\section*{Loss peak and wings of the Havriliak--Negami and Cole--Davidson functions}

\subsection*{Statement}

Fields vary as $e^{i\omega t}$ with $\omega>0$, and the relative permittivity is written $\varepsilon^*=\varepsilon'-i\varepsilon''$, so that a positive $\varepsilon''$ means loss. Powers of complex numbers take their principal values. The Havriliak--Negami function is
\begin{equation}
\varepsilon^*(\omega)=\varepsilon_\infty+\frac{\Delta\varepsilon}{[1+(i\omega\tau)^a]^b},\qquad 0<a\le 1,\quad 0<b\le 1,
\label{hn}
\end{equation}
with $\Delta\varepsilon>0$ and $\tau>0$. The case $a=1$ is the Cole--Davidson function, and $a=b=1$ is the Debye function.

\textbf{Peak.} The loss $\varepsilon''$ has a single maximum, at
\begin{equation}
\omega_m\tau=\left\{\frac{\sin[a\pi/(2+2b)]}{\sin[ab\pi/(2+2b)]}\right\}^{1/a},
\label{peak}
\end{equation}
and its height is
\begin{equation}
\varepsilon''_m=\Delta\varepsilon\,\frac{\{\sin[ab\pi/(2+2b)]\}^{1+b}}{[\sin(a\pi/2)]^{b}} .
\label{height}
\end{equation}

\textbf{Wings.} The limiting forms of the loss are
\begin{equation}
\varepsilon''\simeq\Delta\varepsilon\, b\,\sin(a\pi/2)\,(\omega\tau)^{a}\quad(\omega\tau\to0),
\label{low}
\end{equation}
\begin{equation}
\varepsilon''\simeq\Delta\varepsilon\,\sin(ab\pi/2)\,(\omega\tau)^{-ab}\quad(\omega\tau\to\infty).
\label{high}
\end{equation}

\textbf{Cole--Davidson case.} For $a=1$ the peak lies at
\begin{equation}
\omega_m\tau=\tan\frac{\pi}{2+2b}.
\label{cdpeak}
\end{equation}
For $a=1$ and $0<b<1$ the response is a superposition of Debye responses with relaxation times $t$. The weight of the interval $d\ln t=dt/t$ is $G(t)\,d\ln t$, with
\begin{equation}
G(t)=\frac{\sin b\pi}{\pi}\left(\frac{t}{\tau-t}\right)^{b}\quad(0<t<\tau),\qquad G(t)=0\quad(t>\tau),
\label{G}
\end{equation}
and the mean relaxation time is $\langle t\rangle=b\tau$.

The first five problems prove these statements, and the sixth applies them to model gate oxides.

\subsection*{Problem 1: the loss in terms of one angle}

Put $\theta=a\pi/2$ and $s=(\omega\tau)^a$, and let $\varphi$ be the phase of $1+(i\omega\tau)^a$. Show that
\begin{equation}
s=\frac{\sin\varphi}{\sin(\theta-\varphi)},\qquad
\frac{\varepsilon''}{\Delta\varepsilon}=\left[\frac{\sin(\theta-\varphi)}{\sin\theta}\right]^{b}\sin b\varphi ,
\label{angle}
\end{equation}
and that $\varphi$ rises steadily from $0$ to $\theta$ as $\omega$ runs from $0$ to $\infty$.

\textbf{Solution.} Since $i^a=e^{i\theta}$, the bracket in (\ref{hn}) is
\begin{equation}
1+s\,e^{i\theta}=r\,e^{i\varphi},\qquad r>0 .
\label{polar}
\end{equation}
Multiply (\ref{polar}) by $e^{-i\varphi}$ and take the imaginary part:
\begin{equation}
-\sin\varphi+s\sin(\theta-\varphi)=0 .
\end{equation}
This gives the first relation in (\ref{angle}). Multiply (\ref{polar}) by $e^{-i\theta}$ instead. The imaginary part is now
\begin{equation}
-\sin\theta=-r\sin(\theta-\varphi),\qquad\mbox{so}\qquad r=\frac{\sin\theta}{\sin(\theta-\varphi)} .
\end{equation}
The relaxing part of the permittivity is $\Delta\varepsilon\,r^{-b}e^{-ib\varphi}$. By the sign convention, the loss is minus its imaginary part, $\Delta\varepsilon\,r^{-b}\sin b\varphi$, which is the second relation in (\ref{angle}).

Differentiation of the first relation gives
\begin{equation}
\frac{ds}{d\varphi}=\frac{\cos\varphi\,\sin(\theta-\varphi)+\sin\varphi\,\cos(\theta-\varphi)}{\sin^2(\theta-\varphi)}=\frac{\sin\theta}{\sin^2(\theta-\varphi)}>0 .
\end{equation}
Moreover $s=0$ at $\varphi=0$, and $s\to\infty$ as $\varphi\to\theta$. Because $s$ rises steadily with $\omega$, so does $\varphi$.

\subsection*{Problem 2: the peak}

Show that the loss has a single maximum, and prove (\ref{peak}) and (\ref{height}).

\textbf{Solution.} By Problem 1 each frequency corresponds to one angle in $0<\varphi<\theta$, so the maximum may be sought in $\varphi$. The logarithmic derivative of the loss in (\ref{angle}) is
\begin{equation}
\frac{d\ln\varepsilon''}{d\varphi}=b\,[\cot b\varphi-\cot(\theta-\varphi)] .
\label{deriv}
\end{equation}
Both arguments lie between $0$ and $\pi/2$, where the cotangent falls steadily. The derivative is therefore positive for $b\varphi<\theta-\varphi$ and negative for $b\varphi>\theta-\varphi$. The loss rises up to
\begin{equation}
\varphi_m=\frac{\theta}{1+b}=\frac{a\pi}{2+2b}
\end{equation}
and falls beyond it, which makes the maximum single. At this angle
\begin{equation}
\theta-\varphi_m=b\varphi_m=\frac{ab\pi}{2+2b} .
\end{equation}
Insertion into the first relation of (\ref{angle}) gives $s_m=\sin\varphi_m/\sin b\varphi_m$. Its power $1/a$ is (\ref{peak}). Insertion into the second relation gives
\begin{equation}
\frac{\varepsilon''_m}{\Delta\varepsilon}=\frac{(\sin b\varphi_m)^{b}\,\sin b\varphi_m}{(\sin\theta)^b},
\end{equation}
which is (\ref{height}).

For $b<1$ the angles obey $0<b\varphi_m<\varphi_m<\pi/2$, so the numerator in (\ref{peak}) exceeds the denominator and $\omega_m\tau>1$. For $b=1$ the two are equal and $\omega_m\tau=1$.

\subsection*{Problem 3: the wings}

Prove (\ref{low}) and (\ref{high}), and find the slopes of the asymptotes in a plot of $\ln\varepsilon''$ against $\ln\omega$.

\textbf{Solution.} At low frequency $\varphi\to0$. The first relation of (\ref{angle}) becomes $s\simeq\varphi/\sin\theta$, so $\varphi\simeq s\sin\theta$. In the second relation the bracket tends to $1$ and $\sin b\varphi\simeq b\varphi$. Hence
\begin{equation}
\frac{\varepsilon''}{\Delta\varepsilon}\simeq b\,s\sin\theta ,
\end{equation}
which is (\ref{low}).

At high frequency $\varphi\to\theta$. The first relation gives $\sin(\theta-\varphi)=\sin\varphi/s\simeq\sin\theta/s$, so the bracket in the second relation tends to $1/s$. Hence
\begin{equation}
\frac{\varepsilon''}{\Delta\varepsilon}\simeq s^{-b}\sin b\theta ,
\end{equation}
which is (\ref{high}). The factor $\sin b\theta$ is positive because $0<b\theta\le\pi/2$.

The logarithms of (\ref{low}) and (\ref{high}) are linear in $\ln\omega$, with slopes $a$ and $-ab$. The low-frequency slope therefore gives $a$, and the ratio of the two magnitudes gives $b$.

\subsection*{Problem 4: the Cole--Davidson peak and its relaxation times}

Set $a=1$. Prove (\ref{cdpeak}). Then show for $0<b<1$ that the density (\ref{G}) satisfies
\begin{equation}
\int_0^\tau\frac{G(t)}{1+i\omega t}\,\frac{dt}{t}=\frac{1}{(1+i\omega\tau)^b}
\label{super}
\end{equation}
and that its total weight is $1$.

\textbf{Solution.} The two angles in (\ref{peak}) now add up to a right angle:
\begin{equation}
\frac{\pi}{2+2b}+\frac{b\pi}{2+2b}=\frac{\pi}{2} .
\end{equation}
The sine in the denominator is thus the cosine of the angle in the numerator, and the quotient is the tangent in (\ref{cdpeak}). The same replacement in (\ref{height}) gives
\begin{equation}
\varepsilon''_m=\Delta\varepsilon\left(\cos\frac{\pi}{2+2b}\right)^{1+b} .
\label{cdheight}
\end{equation}

For the integral, substitute $u=t/(\tau-t)$. Then
\begin{equation}
t=\frac{\tau u}{1+u},\qquad \frac{dt}{t}=\frac{du}{u(1+u)},\qquad
\frac{1}{1+i\omega t}=\frac{1+u}{1+cu},
\end{equation}
with $c=1+i\omega\tau$. The factors $1+u$ cancel, and the left side of (\ref{super}) becomes
\begin{equation}
\frac{\sin b\pi}{\pi}\int_0^\infty\frac{u^{b-1}}{1+cu}\,du .
\label{uint}
\end{equation}
For real $c>0$ the substitution $v=cu$ turns the integral into
\begin{equation}
c^{-b}\int_0^\infty\frac{v^{b-1}}{1+v}\,dv=c^{-b}\,\Gamma(b)\,\Gamma(1-b)=\frac{\pi\,c^{-b}}{\sin b\pi},
\label{refl}
\end{equation}
by Euler's beta integral and the reflection formula for the gamma function. Both the integral in (\ref{uint}) and the right side of (\ref{refl}) are analytic in $c$ for $\mathrm{Re}\,c>0$. They agree on the positive real axis, so by the identity theorem they agree throughout this half-plane, which contains $c=1+i\omega\tau$. The prefactor in (\ref{uint}) then cancels $\pi/\sin b\pi$, and (\ref{super}) follows. Setting $\omega=0$, that is $c=1$, shows that the total weight is $1$. Since $G$ is positive on $0<t<\tau$, it is a proper distribution.

\subsection*{Problem 5: the mean relaxation time}

Show that the mean of $t$ over the density (\ref{G}) is $b\tau$, and relate it to the low-frequency loss.

\textbf{Solution.} With $z=t/\tau$ the mean is
\begin{equation}
\langle t\rangle=\int_0^\tau t\,G(t)\,\frac{dt}{t}
=\tau\,\frac{\sin b\pi}{\pi}\int_0^1 z^{b}(1-z)^{-b}\,dz .
\end{equation}
The beta integral equals $\Gamma(1+b)\Gamma(1-b)/\Gamma(2)$. Because $\Gamma(1+b)=b\,\Gamma(b)$ and $\Gamma(2)=1$, it has the value $b\pi/\sin b\pi$. Hence
\begin{equation}
\langle t\rangle=b\tau .
\label{mean}
\end{equation}

Minus the imaginary part of (\ref{super}) gives the loss as
\begin{equation}
\varepsilon''=\Delta\varepsilon\int_0^\tau G(t)\,\frac{\omega t}{1+\omega^2t^2}\,\frac{dt}{t} .
\end{equation}
All times in the integral are below $\tau$, so for $\omega\tau\to0$ the denominator $1+\omega^2t^2$ tends to $1$ uniformly, and $\varepsilon''\simeq\Delta\varepsilon\,\omega\langle t\rangle$. With (\ref{mean}) this coincides with (\ref{low}) at $a=1$. The low-frequency wing of a Cole--Davidson loss thus gives the product $\Delta\varepsilon\,\langle t\rangle$, and hence the mean time if $\Delta\varepsilon$ is known.

\subsection*{Problem 6: two model gate oxides}

Two model gate-oxide films, A and B, each of thickness $d=$ 8 nm, lie between parallel metal plates. Their dielectric response is assumed to follow (\ref{hn}), with no other source of loss, and the field in each film is uniform. The following readings are made up for the exercise. Both films show a loss peak of height $\varepsilon''_m=$ 1.5 at the frequency $f_m=$ 2 kHz. The logarithmic slopes of the wings are $1$ and $-$0.6 for film A, and 0.8 and $-$0.48 for film B.

(a) Find $a$, $b$, $\tau$ and $\Delta\varepsilon$ for both films, and the mean relaxation time for film A.

(b) Find the loss of film A at 1 MHz. Compare it with that of a Debye response having the same peak frequency and height.

(c) Find the loss conductance per area of film A at both frequencies.

\textbf{Solution.} (a) By Problem 3 the slopes give $a=1$ and $b=$ 0.60 for film A, and $a=$ 0.80 and $b=$ 0.60 for film B. The peak fixes the reciprocal angular frequency
\begin{equation}
\frac{1}{\omega_m}=\frac{1}{2\pi f_m},
\end{equation}
which is 0.0796 ms. The relaxation time $\tau$ is this value times the right side of (\ref{cdpeak}) for film A, or of (\ref{peak}) for film B. The step $\Delta\varepsilon$ follows from the peak height through (\ref{cdheight}) or (\ref{height}).

\begin{center}
\begin{tabular}{lcc}
\hline
 & Film A & Film B\\
\hline
$\omega_m\tau$ & 1.50 & 1.74\\
$\tau$ (ms) & 0.119 & 0.138\\
$\varepsilon''_m/\Delta\varepsilon$ & 0.390 & 0.291\\
$\Delta\varepsilon$ & 3.84 & 5.15\\
\hline
\end{tabular}
\end{center}

The mean relaxation time of film A is $b\tau=$ 0.0715 ms. For this film $\langle t\rangle<1/\omega_m<\tau$, so the peak position read as a mean time would be too long by a factor of 1.11. Film B has the same $b$ as film A but a smaller $a$, and it needs the larger step $\Delta\varepsilon$ to reach the same peak height.

(b) At 1 MHz the product $\omega\tau$ of film A is 748. The wing (\ref{high}) gives $\varepsilon''=$ 0.0586, which agrees with the full function (\ref{hn}) to within one part in a thousand. A Debye response has its peak at $\omega_m\tau=1$ with height $\Delta\varepsilon/2$. Matched to the readings, its loss is
\begin{equation}
\varepsilon''_D=2\varepsilon''_m\,\frac{f/f_m}{1+(f/f_m)^2},
\end{equation}
which is 0.00600 at the same frequency. The loss of film A is larger by a factor of 9.77.

The plot below shows the loss of both films, with the parameters found in (a), and that of the matched Debye response. All three curves share the peak of height 1.5 at 2 kHz, but above it the losses of the films fall much more slowly than the Debye loss. Far below the peak, film A runs parallel to the Debye curve, while film B has a flatter wing.

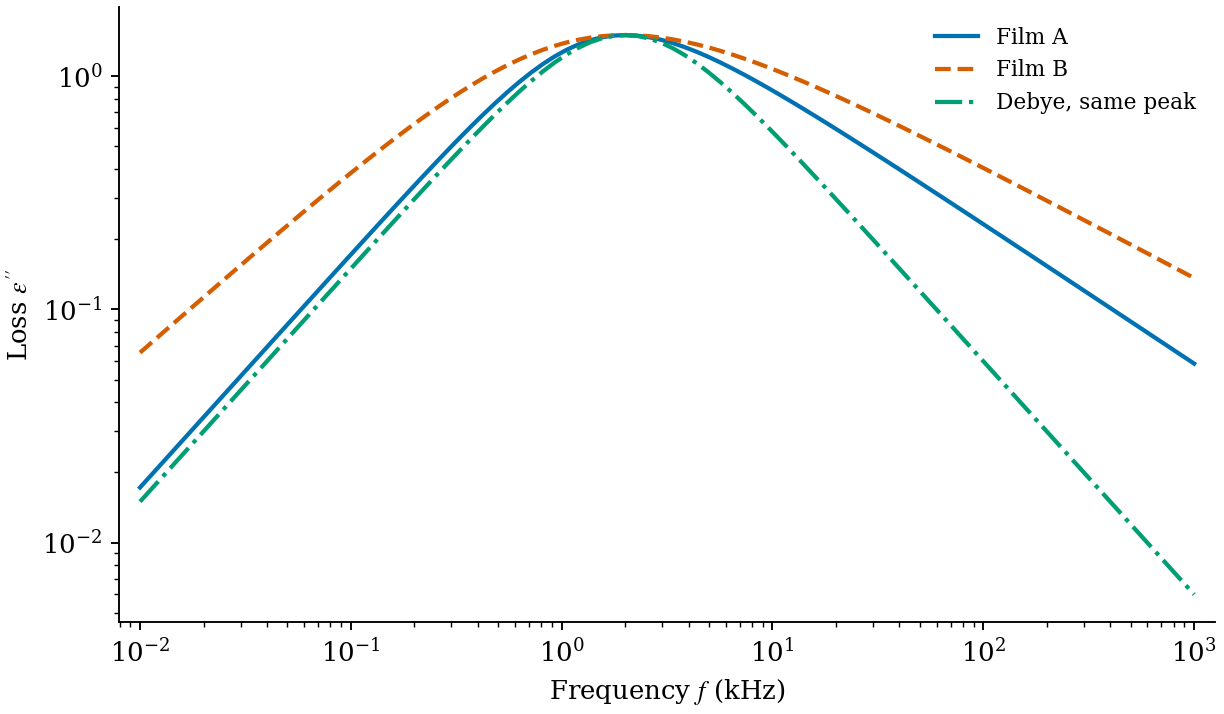

(c) The capacitance per area is $\varepsilon_0\varepsilon^*/d$, and the admittance per area is $i\omega$ times this. Its real part is the loss conductance per area,
\begin{equation}
g=\frac{\omega\varepsilon_0\varepsilon''}{d} .
\end{equation}
For film A it is 2.09 mS/cm$^2$ at the loss peak and 40.8 mS/cm$^2$ at 1 MHz. The conductance rises although the loss $\varepsilon''$ falls, because in the wing $g$ varies as $\omega^{1-b}$ with $b<1$.